## The driven Kerr cavity: from two levels to the Drummond–Walls steady state

### Model and conventions

A cavity mode with annihilation operator $a$, $[a,a^\dagger]=1$, and frequency $\omega_c$ is driven at frequency $\omega_d$. In the frame rotating with the drive, and in the rotating-wave approximation,

$$
\frac{H}{\hbar}=-\Delta\,a^\dagger a+\frac U2\,a^{\dagger2}a^2+Fa^\dagger+F^*a . \tag{1}
$$

The detuning $\Delta=\omega_d-\omega_c$, the real Kerr coefficient $U\neq0$ and the complex drive amplitude $F\neq0$ are constant angular frequencies. The mode loses energy at the rate $\gamma>0$ to a Markovian bath at zero temperature, through the trace-preserving evolution

$$
\dot\rho=-\frac i\hbar[H,\rho]+\gamma\left(a\rho a^\dagger-\tfrac12\{a^\dagger a,\rho\}\right). \tag{2}
$$

As a realization take a niobium resonator modelled by a capacitance $C$ and a total inductance $L$, with $\omega=(LC)^{-1/2}$. A series array of $N$ identical SQUIDs supplies a fraction $\eta$ of $L$, and the rest is linear. Each SQUID is treated as one Josephson element of energy $-E_J\cos\varphi$, without loop inductance or capacitance of its own. The applied flux sets $E_J$, and $(\hbar/2e)^2/E_J=\eta L/N$. In the linearized circuit the phase across one SQUID is

$$
\varphi=\frac{2e}{\hbar}\,\frac{\eta}{N}\sqrt{\frac{\hbar}{2\omega C}}\;(a+a^\dagger).
$$

We keep the quartic term $-NE_J\varphi^4/24$ to first order. The number-conserving part of $(a+a^\dagger)^4$ is $6a^{\dagger2}a^2+12a^\dagger a+3$. Absorbing the term in $a^\dagger a$ into $\omega_c$ leaves

$$
\hbar U=-\frac{\eta^3}{N^2}\,\frac{e^2}{2C}. \tag{3}
$$

### Moment equations and their mean-field closure

Define the normally ordered moments $M_{mn}=\langle a^{\dagger m}a^n\rangle$, the photon number $\bar n=M_{11}$, and the dimensionless parameters

$$
c=-\frac{2\Delta+i\gamma}{U},\qquad \epsilon=-\frac{2F}{U},\qquad z=2|\epsilon|^2=8\left|\frac FU\right|^2 .
$$

The Kerr term enters the equations of motion through

$$
[a^{\dagger2}a^2,a^{\dagger m}a^n]=2(m-n)\,a^{\dagger m+1}a^{n+1}+[m(m-1)-n(n-1)]\,a^{\dagger m}a^n .
$$

The detuning contributes $-i\Delta(m-n)M_{mn}$ to $\dot M_{mn}$, the loss contributes $-\tfrac12\gamma(m+n)M_{mn}$, and the drive contributes $i(mF^*M_{m-1,n}-nFM_{m,n-1})$. With $M_{mn}^*=M_{nm}$, the terms combine into

$$
\dot M_{mn}=\frac{iU}{2}\left(m\,B_{nm}^*-n\,B_{mn}\right), \tag{4}
$$

$$
B_{mn}=(c+n-1)M_{mn}+2M_{m+1,n+1}-\epsilon M_{m,n-1}\qquad(n\ge1),
$$

where a term with prefactor $m=0$ or $n=0$ is absent. The lowest member of this hierarchy is

$$
\frac{d\langle a\rangle}{dt}=\left(i\Delta-\frac\gamma2\right)\langle a\rangle-iU\langle a^\dagger a^2\rangle-iF .
$$

The mean-field closure replaces $\langle a^\dagger a^2\rangle$ by $\nu\langle a\rangle$, with $\nu=|\langle a\rangle|^2$. Its stationary points satisfy the cubic

$$
\nu\left[(\Delta-U\nu)^2+\frac{\gamma^2}{4}\right]=|F|^2 . \tag{5}
$$

For $\Delta U>0$ and $\Delta^2>3\gamma^2/4$ the left side has a maximum at $\nu_-$ and a minimum at $\nu_+$, where

$$
\nu_\pm=\frac{2|\Delta|\pm\sqrt{\Delta^2-3\gamma^2/4}}{3|U|}.
$$

When $|F|^2$ lies between these two extreme values, (5) has three positive roots. Following the lowest root up in drive and the highest root down traces a hysteresis loop. We now solve (2) without this closure.

### The smallest model: two levels

Keep the Fock states $|0\rangle$ and $|1\rangle$, and replace $a$ by $\sigma=|0\rangle\langle1|$. The Kerr term vanishes in this space, and the nonlinearity consists in the absence of a second step up the ladder. The state is fixed by $s=\langle\sigma\rangle$ and $P=\langle\sigma^\dagger\sigma\rangle$. Since $[\sigma,\sigma^\dagger]=1-2\sigma^\dagger\sigma$, equation (2) gives the closed pair

$$
\dot s=\left(i\Delta-\frac\gamma2\right)s-iF(1-2P),\qquad
\dot P=-\gamma P-2\,\mathrm{Im}(F^*s). \tag{6}
$$

Introduce the stationary amplitude of a linear cavity,

$$
\beta=\frac{F}{\Delta+i\gamma/2}=\frac{\epsilon}{c}.
$$

Setting $\dot s=0$ gives $s=\beta(1-2P)$. Because $\mathrm{Im}(F^*\beta)=-\gamma|\beta|^2/2$, setting $\dot P=0$ then gives $P=|\beta|^2(1-2P)$. Hence

$$
s=\frac{\beta}{1+2|\beta|^2},\qquad
P=\frac{|\beta|^2}{1+2|\beta|^2}=\frac{|F|^2}{\Delta^2+\gamma^2/4+2|F|^2}. \tag{7}
$$

The population is a single-valued function of the drive power and rises monotonically toward $1/2$.

Every initial state reaches this solution. Let $\delta s$ and $\delta P$ be the differences between two solutions of (6). The drive terms cancel in the derivative of their squared distance:

$$
\frac{d}{dt}\left(|\delta s|^2+\delta P^2\right)=-\gamma|\delta s|^2-2\gamma\,\delta P^2\le-\gamma\left(|\delta s|^2+\delta P^2\right).
$$

The distance therefore decays at least as fast as $e^{-\gamma t/2}$, and the stationary state retains no memory of earlier drive settings.

The moments (7) can be written as one formula,

$$
M_{mn}=\frac1Z\sum_{k=0}^\infty\frac{2^k}{k!}\,b_{m+k}^*\,b_{n+k},\qquad
Z=\sum_{k=0}^\infty\frac{2^k}{k!}\,|b_k|^2, \tag{8}
$$

with $b_0=1$, $b_1=\beta$ and $b_n=0$ for $n\ge2$. Indeed, these values give $Z=1+2|\beta|^2$, $M_{01}=\beta/Z$ and $M_{11}=|\beta|^2/Z$.

### The full ladder

The form (8) also solves the complete hierarchy, with a different sequence $b_n$. Shifting the summation index by one shows that

$$
2M_{m+1,n+1}=\frac1Z\sum_k k\,\frac{2^k}{k!}\,b_{m+k}^*\,b_{n+k},
$$

so that

$$
B_{mn}=\frac1Z\sum_k\frac{2^k}{k!}\,b_{m+k}^*\left[(c+n+k-1)\,b_{n+k}-\epsilon\,b_{n+k-1}\right].
$$

Every bracket vanishes if $(c+j)\,b_{j+1}=\epsilon\,b_j$ for all $j\ge0$. With $b_0=1$ this gives

$$
b_n=\frac{\epsilon^n}{(c)_n}=\prod_{j=0}^{n-1}\frac{F}{\Delta-jU/2+i\gamma/2}, \tag{9}
$$

where $(c)_n=\Gamma(c+n)/\Gamma(c)$. No denominator vanishes, because $\gamma>0$. The first two members, $b_0=1$ and $b_1=\beta$, are those of the two-level model. Since $b_{n+1}/b_n\to0$, the sums (8) converge absolutely for every drive.

Now use $(c)_{n+k}=(c)_n(c+n)_k$ and the hypergeometric series

$$
{}_0F_2(u,v;z)=\sum_{k=0}^\infty\frac{z^k}{k!\,(u)_k(v)_k}.
$$

Equation (8) becomes the **Drummond–Walls steady state**,

$$
\langle a^{\dagger m}a^n\rangle=
\left(-\frac{2F^*}{U}\right)^{m}\left(-\frac{2F}{U}\right)^{n}
\frac{\Gamma(c)\,\Gamma(c^*)}{\Gamma(c+n)\,\Gamma(c^*+m)}\,
\frac{{}_0F_2(c+n,\,c^*+m;\,z)}{{}_0F_2(c,\,c^*;\,z)} . \tag{10}
$$

These moments belong to the positive operator

$$
\rho_s=\frac1Z\sum_{j=0}^\infty\frac{|\psi_j\rangle\langle\psi_j|}{j!},\qquad
|\psi_j\rangle=\sum_{p=0}^\infty\frac{b_{p+j}}{\sqrt{p!}}\,|p\rangle . \tag{11}
$$

To see this, use $a|\psi_j\rangle=|\psi_{j+1}\rangle$ and $\sum_{j+p=k}1/(j!\,p!)=2^k/k!$, which reproduce (8), including the unit trace. The matrix elements of $\dot\rho$ follow from its moments through

$$
|q\rangle\langle p|=\frac{1}{\sqrt{p!\,q!}}\sum_{l=0}^\infty\frac{(-1)^l}{l!}\,a^{\dagger q+l}a^{p+l}.
$$

For $\rho=\rho_s$ the resulting sums converge absolutely, since $b_n$ falls faster than any geometric sequence. All moments of $\dot\rho$ vanish, so $\rho_s$ is stationary.

### Uniqueness and the absence of hysteresis

Frigerio's theorem states that a trace-preserving Lindblad evolution carries every initial state to one stationary state if two conditions hold:

1. There is a stationary state with $\langle\phi|\rho_s|\phi\rangle>0$ for every nonzero vector $|\phi\rangle$.
2. Every bounded operator that commutes with the jump operators and their adjoints is a multiple of the identity.

The second condition holds because $a$ and $a^\dagger$ act irreducibly on Fock space. For the first, let $\phi_p$ be the lowest nonzero Fock component of $|\phi\rangle$. Since $b_{n+1}/b_n\to0$, the ratio $\langle\phi|\psi_j\rangle/b_{p+j}$ tends to $\phi_p^*/\sqrt{p!}\neq0$ as $j\to\infty$. Some overlap $\langle\phi|\psi_j\rangle$ is therefore nonzero, and (11) gives $\langle\phi|\rho_s|\phi\rangle>0$.

Thus (10) is the long-time limit for every initial state. If the drive is changed in steps and the cavity relaxes fully at each step, the upward and downward sequences pass through the same states.

The photon number is also monotonic in the drive power. Write the terms of $Z$ as

$$
t_k=\frac{z^k}{k!\,|(c)_k|^2},\qquad
\frac{t_{k+1}}{t_k}=\frac{2|F|^2}{(k+1)\left[(\Delta-kU/2)^2+\gamma^2/4\right]}, \tag{12}
$$

and let $\langle\cdots\rangle_t$ denote an average over $k$ with the positive weights $t_k/Z$. Shifting the index in (8) gives

$$
\bar n=\frac12\langle k\rangle_t,\qquad
g^{(2)}\equiv\frac{M_{22}}{M_{11}^2}=\frac{\langle k(k-1)\rangle_t}{\langle k\rangle_t^2}. \tag{13}
$$

Because $t_k\propto|F|^{2k}$,

$$
\frac{d\bar n}{d\ln|F|^2}=\frac12\left(\langle k^2\rangle_t-\langle k\rangle_t^2\right)>0 . \tag{14}
$$

The photon number is a smooth, strictly increasing function of the drive power, with no fold of the kind that (5) has.

### The two-level model within the general result

The two-level population (7) is (13) with the weights $t_0=1$ and $t_1=2|\beta|^2$ retained. The first omitted weight is $t_2=r\,t_1$, where

$$
r=\frac{|F|^2}{(\Delta-U/2)^2+\gamma^2/4}.
$$

Restoring the weights with $k\ge2$ raises the mean of $k$, so $\bar n>P$. For an upper bound, suppose that $\Delta/U\le3/4$. Then $|c+k|\ge|c+1|$ for all $k\ge1$, and $t_k\le t_1(2r)^{k-1}/k!$. It follows that $\sum_k k\,t_k\le t_1e^{2r}$, while $Z>1+t_1$. Therefore

$$
P<\bar n<P\,e^{2r}. \tag{15}
$$

Under the same condition $|b_n|\le|\beta|\,r^{(n-1)/2}$ for $n\ge1$. As $|U|\to\infty$ at fixed $\Delta$, $\gamma$ and $F$, the parameter $r$ tends to zero, and every moment (10) tends to its two-level value. The two-level model is the Drummond–Walls state in this limit.

At finite $U$ the pair correlation distinguishes the two. It is zero for two levels, whereas (13) gives

$$
\lim_{F\to0}g^{(2)}=\frac{|c|^2}{|c+1|^2}=\frac{\Delta^2+\gamma^2/4}{(\Delta-U/2)^2+\gamma^2/4}. \tag{16}
$$

### Numbers for a model circuit

Assume a capacitance of 200 fF, an array of 5 SQUIDs with $\eta$ = 0.8, and a linewidth $\gamma/2\pi$ = 200 kHz. The following results belong to this model circuit. Equation (3) gives $U/2\pi$ = −1.98 MHz, or $U/\gamma$ = −9.92.

**Small detuning.** Take $\Delta/\gamma$ = −2. Then $\Delta/U$ = 0.202, and the bound (15) applies.

| $\lvert F\rvert/\gamma$ | two levels, $P$ | full ladder, $\bar n$ | bound, $Pe^{2r}$ |
|---|---|---|---|
| 0.1 | 0.002342 | 0.002347 | 0.002347 |
| 0.3 | 0.02032 | 0.02071 | 0.02073 |
| 1 | 0.1600 | 0.1893 | 0.1998 |
| 2 | 0.3265 | 0.4878 | 0.7939 |

The mean-field cubic has three roots for $|F|/\gamma$ between 0.223 and 0.370. At $|F|/\gamma$ = 0.3 they are 0.0280, 0.138 and 0.238. The master equation has the single value $\bar n$ = 0.0207, which exceeds the two-level population by 1.96 percent. The weak-drive correlation (16) at this detuning is 0.472.

For the last row, a direct solution of the stationary equation (2) in the six lowest Fock states gives 0.48779 , and (10) gives 0.48779.

**Large detuning.** Take $\Delta/\gamma$ = −22, so that $\Delta/U$ = 2.22. The cubic now has three roots for $|F|/\gamma$ between 0.745 and 12.6, an interval that contains all four drives below.

| $\lvert F\rvert/\gamma$ | mean-field roots $\nu$ | $\bar n$ | $g^{(2)}$ |
|---|---|---|---|
| 5 | 0.0542, 1.85, 2.53 | 0.0588 | 3.58 |
| 8 | 0.152, 1.58, 2.71 | 0.617 | 3.27 |
| 10 | 0.267, 1.35, 2.82 | 2.26 | 1.13 |
| 12 | 0.489, 1.02, 2.92 | 3.06 | 0.895 |

At the weakest drive $\bar n$ is nearest to the lowest root, and at the strongest it is nearest to the highest. The weights (12) show how it passes between them. The bracket in the denominator of $t_{k+1}/t_k$ is smallest near $\Delta=kU/2$, where the undriven state $|k+1\rangle$ has the same rotating-frame energy as the vacuum. At $|F|/\gamma$ = 8 the weights fall from $k=0$ to $k=4$, rise to a second maximum at $k=6$, and then fall again.

The ratio $t_6/t_0$ grows as $|F|^{12}$, from 0.146 at this drive to 19.0 at $|F|/\gamma$ = 12. Weight thus moves continuously from one maximum to the other, and the photon number rises along a single curve whose slope against $\ln|F|^2$ is half the variance of $k$, by (14).

One smooth rise takes $\bar n$ from the lowest mean-field root to slightly above the highest, crossing the middle root between $|F|/\gamma$ = 8 and 10. The figure shows the photon number (13) and the three roots $\nu$ of (5) against the drive amplitude, at $\Delta/\gamma$ = −22 and $U/\gamma$ = −9.92. It spans the interval of mean-field hysteresis, at whose ends two of the roots merge, while the exact curve has no fold.

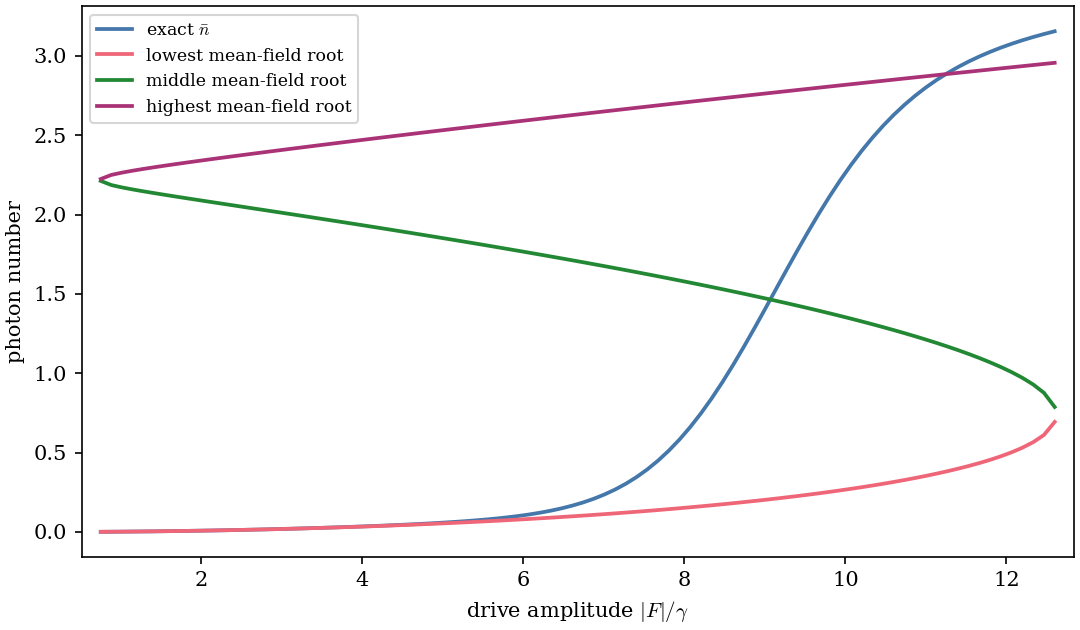

